# Current transient of one diffusion-controlled hemispherical nucleus

A metal nucleus sits on a flat electrode and grows as fast as diffusion brings ions to it. Its surface area increases with time while the flux per unit area falls. The derivation below finds the radius and the current that result, and then solves the full moving-boundary problem to establish the limit in which they hold.

## Premises and conventions

The nucleus is a hemisphere of radius $a(t)$ whose centre is fixed on the plane electrode. The coordinate $r$ is the distance from that centre, and the solution fills the half-space above the plane outside the hemisphere. The symbol $c(r,t)$ denotes the amount concentration of metal ions, $c_\infty$ its bulk value, $D$ the diffusion coefficient, $V_m$ the molar volume of the deposited metal, $z$ the number of electrons taken up per deposited atom and $F$ the Faraday constant. The deposition current $I$ is counted positive.

The premises are these.

1. The nucleus is isolated, and it keeps its hemispherical shape. The bare electrode around it neither consumes nor releases metal ions.
2. Ions move by diffusion alone, with constant $D$. The solution stays at rest, and an excess of supporting electrolyte removes migration.
3. The applied potential holds the ion concentration at the surface of the nucleus at zero for all $t>0$.
4. Every ion that reaches the nucleus becomes part of dense metal. Charging of the double layer and side reactions are excluded from $I$.
5. Growth starts at $t=0$ from zero radius in a solution of uniform concentration $c_\infty$.

## The moving-boundary problem

By premises 1 to 3 the concentration can depend on $r$ and $t$ alone. Such a field has no gradient perpendicular to the electrode plane at that plane, because there the normal direction is the polar direction. The condition of zero flux through the bare electrode is therefore met. The field obeys

$$
\frac{\partial c}{\partial t}=D\left(\frac{\partial^2 c}{\partial r^2}+\frac{2}{r}\frac{\partial c}{\partial r}\right),\qquad r>a(t),
$$

with

$$
c(a(t),t)=0,\qquad c(r\to\infty,t)=c_\infty,\qquad c(r,0)=c_\infty .
$$

The growth rate follows from a balance of metal at the surface. In a time $dt$ the surface advances by $da$, which requires an amount $da/V_m$ of metal per unit area. Diffusion delivers $D(\partial c/\partial r)_{r=a}\,dt$ per unit area. The solution swept over by the advancing surface contributes $c(a,t)\,da$, which is zero by premise 3. Hence

$$
\frac{1}{V_m}\frac{da}{dt}=D\left.\frac{\partial c}{\partial r}\right|_{r=a},\qquad a(0)=0 .
$$

## Quasi-steady diffusion

In the quasi-steady approximation the term $\partial c/\partial t$ is dropped, and the field at each instant is the steady field around a hemisphere of the current radius. The diffusion equation becomes

$$
\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right)=0 .
$$

Two integrations give $c=A+B/r$. The condition far away fixes $A=c_\infty$, and the condition at the surface fixes $B=-c_\infty a$. Thus

$$
c(r,t)=c_\infty\left(1-\frac{a(t)}{r}\right),\qquad D\left.\frac{\partial c}{\partial r}\right|_{r=a}=\frac{Dc_\infty}{a}.
$$

The flux per unit area is inversely proportional to the radius.

## Radius

Inserting this flux into the surface balance gives

$$
a\,\frac{da}{dt}=Dc_\infty V_m .
$$

The left side is $\tfrac12\,d(a^2)/dt$, and the right side is constant. Integration from $a(0)=0$ yields

$$
\boxed{a(t)=\left(2Dc_\infty V_m t\right)^{1/2}}
$$

If the quasi-steady growth starts from a finite radius $a_i$, the same integration gives $a^2=a_i^2+2Dc_\infty V_m t$. The initial size may therefore be neglected once $a_i^2\ll 2Dc_\infty V_m t$.

## Current

The area of the hemisphere is $2\pi a^2$, and each mole of arriving ions carries the charge $zF$. The current is

$$
I=zF\,(2\pi a^2)\,\frac{Dc_\infty}{a}=2\pi zFDc_\infty\,a .
$$

Substituting the radius and writing $2Dc_\infty(2Dc_\infty)^{1/2}=(2Dc_\infty)^{3/2}$ gives

$$
\boxed{I(t)=\pi zF\,(2Dc_\infty)^{3/2}\,V_m^{1/2}\,t^{1/2}}
$$

The current density on the nucleus is

$$
j=\frac{I}{2\pi a^2}=zF\left(\frac{Dc_\infty}{2V_m t}\right)^{1/2}.
$$

It falls as $t^{-1/2}$, while the area grows as $t$. Their product rises as $t^{1/2}$.

Charge conservation gives a check on the prefactor. The charge passed up to time $t$ is

$$
Q(t)=\int_0^t I(t')\,dt'=\frac{2}{3}\,I(t)\,t
=\frac{2\pi}{3}\,zF\,(2Dc_\infty)^{3/2}V_m^{1/2}t^{3/2}
=zF\,\frac{1}{V_m}\,\frac{2\pi a^3}{3}.
$$

The last expression is $zF$ times the amount of metal in a hemisphere of radius $a$, as Faraday's law requires.

## Justifying the quasi-steady step

The full problem contains no fixed length, since growth starts from zero radius. It therefore admits a solution in the similarity variable

$$
s=\frac{r}{\sqrt{Dt}},\qquad c=c_\infty\,g(s),\qquad a=\lambda\sqrt{Dt},
$$

where $\lambda$ is a constant to be found. Since $\partial s/\partial t=-s/(2t)$, the diffusion equation with its time derivative retained becomes

$$
g''+\left(\frac{2}{s}+\frac{s}{2}\right)g'=0 .
$$

One integration gives $g'\propto s^{-2}e^{-s^2/4}$. Define

$$
\Phi(s)=\int_s^\infty \frac{e^{-u^2/4}}{u^2}\,du
=\frac{e^{-s^2/4}}{s}-\frac{\sqrt{\pi}}{2}\,\mathrm{erfc}\!\left(\frac{s}{2}\right),
$$

where the second form follows from integration by parts. The conditions $g(\lambda)=0$ and $g(\infty)=1$ then select

$$
g(s)=1-\frac{\Phi(s)}{\Phi(\lambda)},\qquad
g'(\lambda)=\frac{e^{-\lambda^2/4}}{\lambda^2\,\Phi(\lambda)} .
$$

The initial condition is also satisfied, because $s\to\infty$ as $t\to0$ at fixed $r>0$.

The surface balance determines $\lambda$. With $da/dt=\tfrac12\lambda\sqrt{D/t}$ and the dimensionless concentration $\varphi=c_\infty V_m$, it reads $\lambda/2=\varphi\,g'(\lambda)$, or

$$
\lambda^3e^{\lambda^2/4}\,\Phi(\lambda)=2\varphi .
$$

The substitution $u^2=\lambda^2+4w$ in the integral for $\Phi(\lambda)$ turns this condition into

$$
\varphi=\int_0^\infty e^{-w}\left(1+\frac{4w}{\lambda^2}\right)^{-3/2}dw .
$$

For every $w>0$ the integrand increases with $\lambda$. The integral rises from 0 at $\lambda\to0$ to 1 at $\lambda\to\infty$. There is thus one root $\lambda$ for each $\varphi$ between 0 and 1, and this root tends to zero with $\varphi$.

To find its behaviour at small $\varphi$, insert the closed form of $\Phi$:

$$
\lambda^2\left[1-\frac{\sqrt{\pi}}{2}\,\lambda\,e^{\lambda^2/4}\,\mathrm{erfc}\!\left(\frac{\lambda}{2}\right)\right]=2\varphi .
$$

At small $\lambda$ the bracket is $1-\tfrac12\sqrt{\pi}\,\lambda+O(\lambda^2)$. To leading order $\lambda=\sqrt{2\varphi}$. Using this value in the first correction gives

$$
\lambda^2=2\varphi\left[1+\sqrt{\frac{\pi\varphi}{2}}+O(\varphi)\right].
$$

The leading term reproduces $a^2=2Dc_\infty V_m t$. The concentration profile also reduces to the quasi-steady one: since $s\Phi(s)\to1$ as $s\to0$, the ratio $\Phi(s)/\Phi(\lambda)$ tends to $\lambda/s=a/r$ when $\lambda\to0$ at fixed $r/a$.

The current of the similarity solution follows from the growth rate of the metal volume:

$$
I_{\mathrm{sim}}=\frac{zF}{V_m}\,2\pi a^2\frac{da}{dt}
=\frac{\pi zF}{V_m}\,\lambda^3D^{3/2}t^{1/2}.
$$

Its ratio to the quasi-steady current is independent of time:

$$
\frac{I_{\mathrm{sim}}}{I}=\left(\frac{\lambda^2}{2\varphi}\right)^{3/2}
=1+\frac32\sqrt{\frac{\pi\varphi}{2}}+O(\varphi).
$$

The boxed laws are therefore the limit $c_\infty V_m\to0$ of the full problem. The relative error vanishes as the square root of $c_\infty V_m$, so the condition for a small error is $\sqrt{c_\infty V_m}\ll1$. The bracket in the equation for $\lambda$ is less than 1, which makes $\lambda^2$ larger than $2\varphi$. The quasi-steady formula thus underestimates the current under the stated premises.

The two curves merge towards small $\varphi$ and separate as $\varphi$ grows, where the full solution rises above the first correction term. They show the relative excess $I_{\mathrm{sim}}/I-1$ from the root $\lambda$ and its leading approximation $\tfrac32\sqrt{\pi\varphi/2}$. Both depend on $\varphi$ alone, so no other parameter has to be fixed.

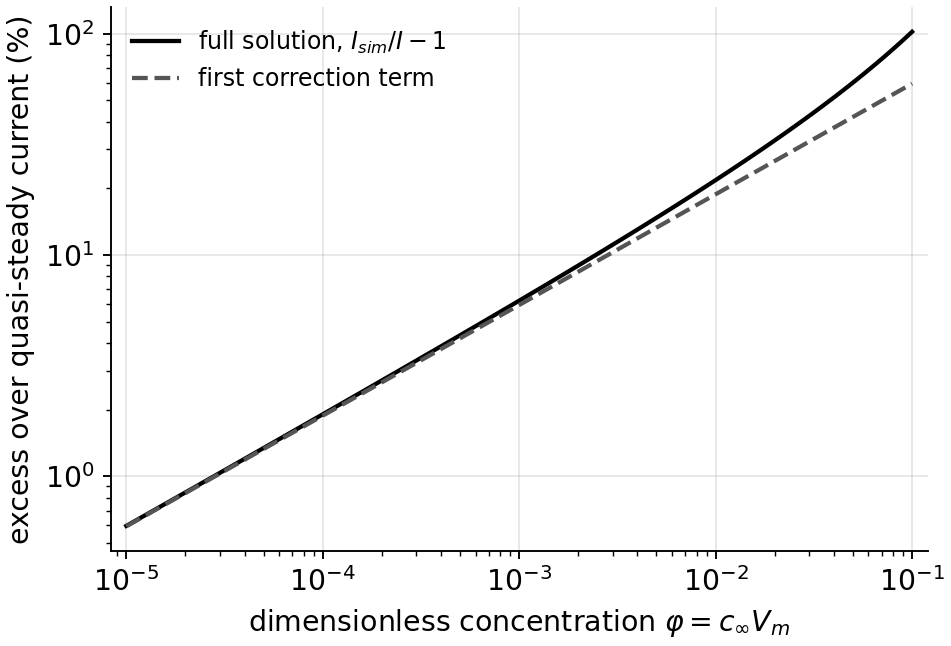

## Numerical illustration: a copper nucleus on ruthenium

Consider a model copper nucleus on a ruthenium electrode in copper sulfate solution of concentration 0.05 M, which is 50 mol/m$^3$. The reaction is $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, so $z=2$. The model uses an assumed diffusion coefficient of 5 × 10⁻¹⁰ m$^2$/s and an assumed molar volume of the deposit of 7 cm$^3$/mol. The results belong to this model. The time is 10 ms after the start of growth.

The radius is

$$
a=(2Dc_\infty V_mt)^{1/2},
$$

which evaluates to 59.2 nm. The current

$$
I=\pi zF(2Dc_\infty)^{3/2}V_m^{1/2}t^{1/2}
$$

is 1.79 nA. The charge passed, $Q=\tfrac23It$, is 12.0 pC.

The two approximations can be checked with the same inputs. An assumed initial radius of 1 nm in place of zero would raise the quasi-steady current at this time by 0.014 percent. For the quasi-steady step, the dimensionless concentration is $\varphi=$ 3.50 × 10⁻⁴. The equation for $\lambda$ then has the root $\lambda=$ 0.0268, and the similarity solution gives a current of 1.86 nA. This exceeds the quasi-steady value by 3.6 percent, while the first correction term $\tfrac32\sqrt{\pi\varphi/2}$ predicts 3.5 percent.